Dear colleague,

A retarder turning in front of a fixed analyser writes all four Stokes parameters of a beam into the harmonics of one detector signal, provided that its retardance d is known and sin d ≠ 0. I will derive this in the smallest model that contains it, two polarisation modes of one plane wave, and compare the solution with the statement for partially polarised light. Then I will put in numbers for a quarter-wave plate and a HeNe beam reflected from a model of oxidised silicon.

1. The two modes

Take a monochromatic wave with time factor exp(−iωt), travelling along z, with x, y, z right-handed. Its state is a pair of complex amplitudes Ex and Ey, scaled so that a squared modulus is an intensity. A single mode would have no polarisation to measure, so two is the least we can use. With a star for the complex conjugate, the Stokes parameters are

S₀ = |Ex|² + |Ey|²,  S₁ = |Ex|² − |Ey|²,
S₂ = 2 Re(Ex* Ey),  S₃ = 2 Im(Ex* Ey).   (1)

This fixes the handedness: the state (1, i)/√2, whose real field turns from x towards y as time advances, has S₃ = +1.

The compensator is a lossless linear retarder. Its fast axis lies at the angle C, counted from x towards y. The component along the slow axis gains a factor exp(id) relative to the fast one, and d does not depend on C. Behind the plate an ideal analyser at zero azimuth passes the x component to a linear detector of unit gain. The incoming beam stays the same while the plate turns. These premises set the range of validity of what follows.

2. The solution

Let N be the 2 × 2 matrix with rows (cos 2C, sin 2C) and (sin 2C, −cos 2C). It has eigenvalue +1 along the fast axis and −1 along the slow axis. Apart from a common phase, the plate multiplies these two components by exp(−id/2) and exp(+id/2). With 𝟙 for the unit matrix, its Jones matrix is therefore

J = exp(−idN/2) = cos(d/2) 𝟙 − i sin(d/2) N.   (2)

The first row of J gives the amplitude that reaches your detector:

A = cos(d/2) Ex − i sin(d/2) u,  where u = Ex cos 2C + Ey sin 2C.   (3)

The intensity I = |A|² has three terms,

I = cos²(d/2) |Ex|² + sin²(d/2) |u|² + sin d Im(Ex* u).

The definitions (1) and the double-angle formulas turn them into Stokes parameters:

2|Ex|² = S₀ + S₁,
2|u|² = S₀ + S₁ cos 4C + S₂ sin 4C,
2 Im(Ex* u) = S₃ sin 2C.

Adding them with their weights gives

2I = S₀ + S₁ cos²(d/2) + sin²(d/2) [S₁ cos 4C + S₂ sin 4C] + S₃ sin d sin 2C.   (4)

You can read the origin of each harmonic from (3). The amplitude has a steady part and a part that oscillates with 2C. The squared modulus of the oscillating part produces the 4C harmonic, which carries S₁ and S₂. The interference of the two parts produces the 2C harmonic, which carries S₃. It needs both parts to be present, hence the factor 2 sin(d/2) cos(d/2) = sin d. There is no cos 2C term, because its coefficient would be proportional to the imaginary part of the real number Ex* Ex.

3. Comparison with the general statement

A single pair of amplitudes obeys S₀² = S₁² + S₂² + S₃², so it has three independent Stokes parameters. To free the fourth, let the amplitudes fluctuate, within a bandwidth over which d is constant, and read (1) and I as time averages. The degree of polarisation is then P = √(S₁² + S₂² + S₃²)/S₀.

Such a beam is described by its coherence matrix G, the average of the column (Ex, Ey) times its conjugate row:

G = (S₀ 𝟙 + S₁ τ₁ + S₂ τ₂ + S₃ τ₃)/2.

Here τ₁, τ₂, τ₃ are the Pauli matrices σz, σx, σy in that order, and N = τ₁ cos 2C + τ₂ sin 2C. The plate sends G to JGJ†. By the correspondence between unitary 2 × 2 matrices and rotations, this keeps S₀ and turns the vector (S₁, S₂, S₃) through the angle d, in the right-handed sense, about the axis (cos 2C, sin 2C, 0). Rodrigues' rotation formula gives its new first component,

S₁(out) = S₁ cos d + (1 − cos d)(S₁ cos 2C + S₂ sin 2C) cos 2C + S₃ sin d sin 2C.

The analyser passes 2I = S₀ + S₁(out). Inserting 1 − cos d = 2 sin²(d/2) reproduces (4) term by term. The two-mode solution thus already has the general form: it is linear in the Stokes parameters, and averaging leaves a linear relation unchanged. If you define S₃ with the opposite handedness, its term changes sign. To cover both conventions, write that term as η S₃ sin d sin 2C with η = ±1; definition (1) has η = +1, which I keep.

4. Recovering the Stokes vector

Write the signal as

I = a₀ + a₂ cos 2C + b₂ sin 2C + a₄ cos 4C + b₄ sin 4C.

Comparison with (4) gives a₂ = 0 and

a₀ = [S₀ + S₁ cos²(d/2)]/2,  b₂ = (S₃ sin d)/2,
a₄ = S₁ sin²(d/2)/2,  b₄ = S₂ sin²(d/2)/2.   (5)

The map from (S₀, S₁, S₂, S₃) to (a₀, a₄, b₄, b₂) is triangular, with determinant sin⁴(d/2) sin d/16. Since sin d ≠ 0 implies sin(d/2) ≠ 0, the map is invertible if and only if sin d ≠ 0. Its inverse is

S₀ = 2a₀ − 2a₄ cot²(d/2),  S₃ = 2b₂/sin d,
S₁ = 2a₄/sin²(d/2),  S₂ = 2b₄/sin²(d/2).   (6)

At d = 0 the signal is the constant (S₀ + S₁)/2. At d = π, a half-wave plate, you obtain S₀, S₁ and S₂ but lose S₃. For the quarter-wave plate, d = π/2,

S₀ = 2(a₀ − a₄),  S₁ = 4a₄,  S₂ = 4b₄,  S₃ = 2b₂.   (7)

The signal has period π in C. Four readings spaced equally over this period do not suffice: 4C advances by π between them, so a₄ and b₄ enter through one fixed combination. Five readings Iₖ at Cₖ = kπ/5, with k = 0, …, 4, do suffice. A product of two of the five basis functions contains terms exp(2ijC) with integer |j| ≤ 4, and these sum to zero over the five angles unless j = 0. The basis functions are therefore orthogonal on these angles, and

a₀ = (1/5) Σ Iₖ,  aₘ = (2/5) Σ Iₖ cos mCₖ,  bₘ = (2/5) Σ Iₖ sin mCₖ,  m = 2, 4.   (8)

Suppose the readings have independent errors of equal variance ν². By the same orthogonality, each aₘ and bₘ with m = 2 or 4 has variance 2ν²/5. Equation (6) then gives the variance 8ν²/[5 sin⁴(d/2)] for S₁ and for S₂, and 8ν²/(5 sin²d) for S₃. The quarter-wave plate minimises the error of S₃, and with it the standard deviations of S₁ and S₂ are twice that of S₃.

5. Numbers for a model of oxidised silicon

Let the HeNe beam have the vacuum wavelength λ = 632.8 nm and arrive at θ = 70° from the normal, through an ambient of index n₀ = 1. The sample is a uniform film on a semi-infinite substrate, both isotropic and transparent, with sharp interfaces. I assume an oxide index n₁ = 1.46, a substrate index n₂ = 3.9 and a thickness L = 30 nm, and call this film A. The numbers below belong to this model.

For both the incident and the reflected beam, y is the same normal to the plane of incidence and the x axis is y × z. Thus x is the p direction and y the s direction. For medium j put qⱼ = √(nⱼ² − sin²θ), and let Yⱼ = qⱼ for s light and Yⱼ = qⱼ/nⱼ² for p light. The Fresnel coefficients of the two interfaces and Airy's sum of the multiple reflections are

r₀₁ = (Y₀ − Y₁)/(Y₀ + Y₁),  r₁₂ = (Y₁ − Y₂)/(Y₁ + Y₂),
r = (r₀₁ + r₁₂X)/(1 + r₀₁r₁₂X),  X = exp(2πiL/D).   (9)

The thickness period is D = λ/(2q₁) = 283.2 nm.

Set the polariser at π/4, so that the incident amplitudes are equal and in phase. The reflected pair (Ex, Ey) is then proportional to (rₚ, rₛ), and I scale it to S₀ = 1. Define the ellipsometric angles by rₚ/rₛ = tan Ψ exp(−iΔ), with 0 ≤ Ψ ≤ π/2 and −π < Δ ≤ π. Definition (1) becomes

S₁/S₀ = −cos 2Ψ,  S₂/S₀ = sin 2Ψ cos Δ,  S₃/S₀ = sin 2Ψ sin Δ.   (10)

For film A, equations (9) and (1) give S₁ = -0.8360, S₂ = -0.2390 and S₃ = 0.4940.

Now take a film B of thickness D − L = 253.2 nm. This replaces X by X*. The interface coefficients are real, so rₚ and rₛ turn into their complex conjugates. Film B therefore has the same S₀, S₁ and S₂ as film A, and the opposite S₃.

Here are the five readings behind a quarter-wave plate, computed as |A|² from the amplitude (3), without use of (4):

C        film A     film B
0        0.0820     0.0820
π/5      0.6599     0.1901
2π/5     0.4284     0.1381
3π/5     0.0244     0.3148
4π/5     0.2603     0.7301

The sums (8) give a₂ = 0 for both films. The other coefficients are set below beside the prediction of the general formula (5) for film A:

      A, readings    A, formula (5)    B, readings
a₀    0.2910         0.2910            0.2910
b₂    0.2470         0.2470            -0.2470
a₄    -0.2090        -0.2090           -0.2090
b₄    -0.0598        -0.0598           -0.0598

The first two columns agree, and (7) returns the Stokes vector we started from. Equation (10) then gives Ψ = 16.64° for both films, with Δ = 115.82° for A and Δ = -115.82° for B. The two films differ in the sign of the 2C harmonic and in nothing else in the signal, so a half-wave plate could not tell them apart.

To see that the fourth parameter is independent information, let the two films contribute equal intensities to the beam, and assume that they add incoherently. The readings are then the means of the two columns of readings, and b₂ cancels while a₀, a₄ and b₄ stay as they were. Equation (7) yields S₃ = 0 and P = 0.869. No single pair of amplitudes gives this Stokes vector, yet the same five readings and the same inversion recover it.

Taking the mean of the two signals removes the 2C harmonic, as you can see in the plot of (4) over one period of C for d = π/2, with the tabulated readings as points. The curves for film A (30 nm) and film B (253.2 nm) lie on opposite sides of their mean, displaced by the term in sin 2C, and cross where that term vanishes. The mean, which is the signal of the incoherent mixture, keeps only the constant and the 4C harmonic and so repeats after π/2.

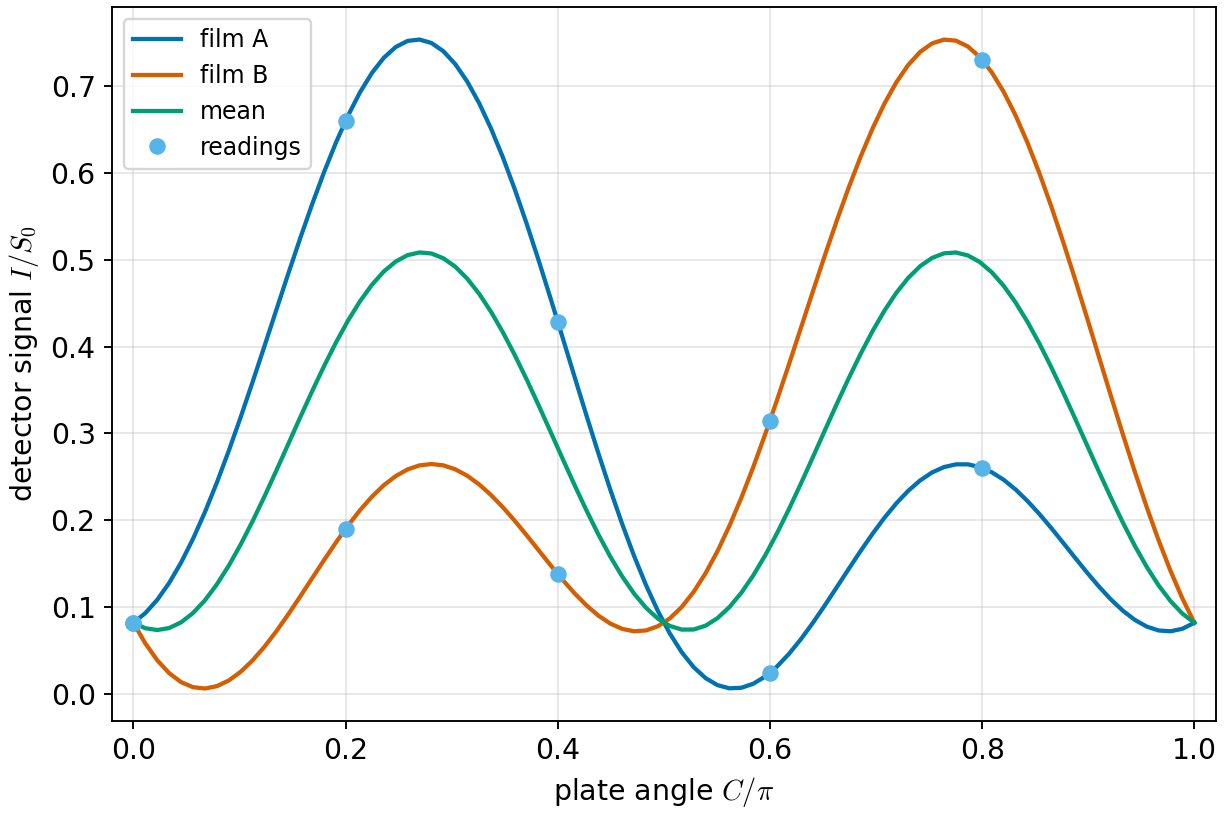

6. What you must calibrate

The inversion takes d as known. If the plate has d = π/2 + ε and you apply (7), equation (5) shows that you obtain the apparent values

S₀′ = S₀ − S₁ sin ε,  S₁′ = S₁(1 + sin ε),
S₂′ = S₂(1 + sin ε),  S₃′ = S₃ cos ε.   (11)

For film A and an assumed error ε = 2°, the argument of S₂′ + iS₃′ gives an apparent Δ of 116.62°, a shift of 0.79°. The fully polarised beam also appears to have P = 0.9973.

You can find cos d with the same instrument. Remove the sample and send in light polarised along x, for which S₁ = S₀ and S₂ = S₃ = 0. Equation (5) gives a₀ + a₄ = S₀ and a₀ − 3a₄ = S₀ cos d, so that

cos d = (a₀ − 3a₄)/(a₀ + a₄).   (12)

A quarter-wave plate shows a₄/a₀ = 1/3 in this test.

The empty cos 2C channel calibrates the angle scale. If the fast axis stands at C + C₀ when your scale reads C, the measured 2C coefficients are a₂′ = b₂ sin 2C₀ and b₂′ = b₂ cos 2C₀. Any beam with S₃ sin d ≠ 0 then gives tan 2C₀ = a₂′/b₂′, which fixes C₀ up to a multiple of π/2.

One sign is left open by these two tests. Reversing the sign of d, or shifting C by π/2, interchanges the fast and slow axes; in (4) either change reverses the 2C term and leaves the rest alone. With the axes interchanged you would read film A as film B. One beam of known handedness, with S₃ ≠ 0, settles this sign: by (5), its measured b₂ gives the sign of the factor that multiplies S₃.